# Void size after crystallisation: response to changed conditions

**Model.** A hemispherical amorphous dome of an Sb-rich alloy sits with its flat face on a rigid base.

- Dome radius: $R$ = 20 nm (given).
- Uniform densities: $d_a$ amorphous, $d_c$ crystalline.
- Densification, by convention relative to the amorphous density: $s = d_c/d_a - 1$, assumed to be 5 percent.
- Baseline conditions: no voids at the start, mass conserved, outer boundary fixed, the whole dome crystallises, all empty volume collects in one hemispherical void with its flat face on the base.

## Question

How does the void radius $r$ respond, in sign and size, if one condition is changed and the others stay at baseline?

- **A.** The dome radius is doubled.
- **B.** The densification $s$ is doubled.
- **C.** Half of the mass crystallises; the other half keeps density $d_a$.
- **D.** The empty volume collects in 8 equal, disjoint hemispherical voids on the base. Find also the base area they cover.
- **E.** The outer boundary retreats by $\delta$, equal to 1 percent of $R$. The dome stays hemispherical.

## Baseline result

Let $V = \tfrac{2}{3}\pi R^3$ be the dome volume and $V_v$ the void volume. Mass conservation:

$$d_a V = d_c\,(V - V_v)$$

The void fraction is therefore

$$f = \frac{V_v}{V} = 1 - \frac{d_a}{d_c} = \frac{s}{1+s}.$$

Void and dome are both hemispheres, so $V_v/V = (r/R)^3$ and

$$r = R\,f^{1/3} = R\left(1 - \frac{d_a}{d_c}\right)^{1/3}.$$

Numbers: $f$ = 4.76 percent, $r$ = 7.25 nm, $r/R$ = 0.362.

## Prediction by reasoning

**A: up, factor 2.** $f$ contains densities but no length. Every length scales with $R$.

**B: up, by less than $2^{1/3}$ = 1.26.** The void volume is $V s/(1+s)$. Doubling $s$ doubles the numerator, but the denominator grows too. The volume rises by less than a factor 2, and the radius follows its cube root.

**C: down, factor $2^{-1/3}$ = 0.794.** Half the mass shrinks, so half the empty volume appears.

**D: each radius down, factor 1/2; covered area up, factor 2.** Each void holds 1/8 of the volume, hence has half the radius and a quarter of the flat area. Eight quarters make 2.

**E: down, by more than $\delta$.** The solid volume is fixed by mass and density, so volume lost at the outer boundary is taken from the void. Equal volumes swept by the two curved surfaces require

$$r^2\,dr = R^2\,dR \quad\Rightarrow\quad \frac{dr}{dR} = \left(\frac{R}{r}\right)^2.$$

This derivative is taken at fixed solid volume. At baseline it equals 7.61. With $\delta$ = 0.200 nm, the first-order drop in $r$ is 1.52 nm. The full drop is larger: $dr/r = (R/r)^3\,dR/R$, so $r$ shrinks relatively faster than $R$, and the ratio $R/r$ grows during the retreat.

## Calculation

**A.** $r_A = 2R f^{1/3}$ = 14.5 nm.

**B.** Replace $s$ by $2s$:

$$\frac{r_B}{r} = \left[\frac{2(1+s)}{1+2s}\right]^{1/3}$$

The bracket lies between 1 and 2 for every $s > 0$, as predicted.

**C.** In units of $V$, the final volumes add up to

$$\frac12 + \frac{1}{2(1+s)} + \frac{V_v}{V} = 1 \quad\Rightarrow\quad \frac{V_v}{V} = \frac f2, \qquad r_C = R\left(\frac f2\right)^{1/3}.$$

**D.** $r_D = R(f/8)^{1/3} = r/2$. The covered area is $8\pi r_D^2 = 2\pi r^2$, or 330 nm² against 165 nm² at baseline.

The voids fit: put one at the centre of the base and seven evenly on a ring of radius $R/2$. Neighbours on the ring are $R\sin(\pi/7)$ = 8.68 nm apart, and the ring is 10 nm from the centre. Both distances exceed $2r_D$ = 7.25 nm, and $R/2 + r_D < R$.

**E.** The solid keeps volume $V/(1+s)$ inside a dome of radius $R-\delta$:

$$r_E = \left[(R-\delta)^3 - \frac{R^3}{1+s}\right]^{1/3}$$

The void vanishes when the bracket is zero:

$$\delta_0 = R\left[1 - (1+s)^{-1/3}\right]$$

Here $\delta_0$ = 0.323 nm, or 1.61 percent of $R$.

| Change | New radius (nm) | New radius / baseline radius |
|---|---|---|
| A: $R$ doubled | 14.5 | 2 |
| B: $s$ doubled | 8.99 | 1.24 |
| C: half the mass crystallises | 5.75 | 0.794 |
| D: 8 voids, each | 3.62 | 0.500 |
| E: boundary retreats by $\delta$ | 5.23 | 0.722 |

## Answer

A and B enlarge the void; C and E shrink it; D makes each void smaller but doubles the covered base area. In E the radius falls by 2.02 nm, more than the first-order 1.52 nm. In this model, a boundary retreat of 1 percent reduces the single void's radius more than leaving half the mass amorphous does.

The boundary retreat $\delta$, as a percentage of $R$, is varied from zero to almost the closure value $\delta_0$, with $R$ = 20 nm and $s$ = 5 percent held fixed. The full radius falls ever more steeply below the first-order line. At the retreat of case E it already lies below the level $r_C$, which is reached without retreat when half the mass crystallises.

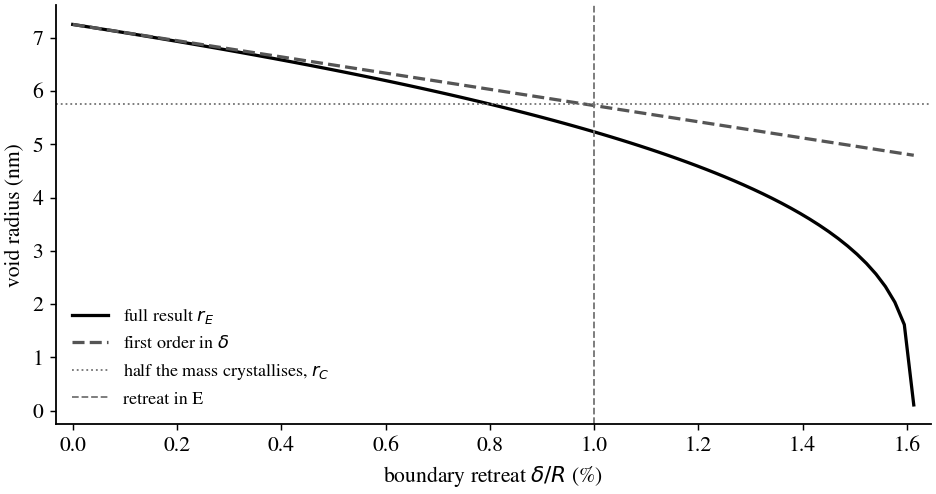

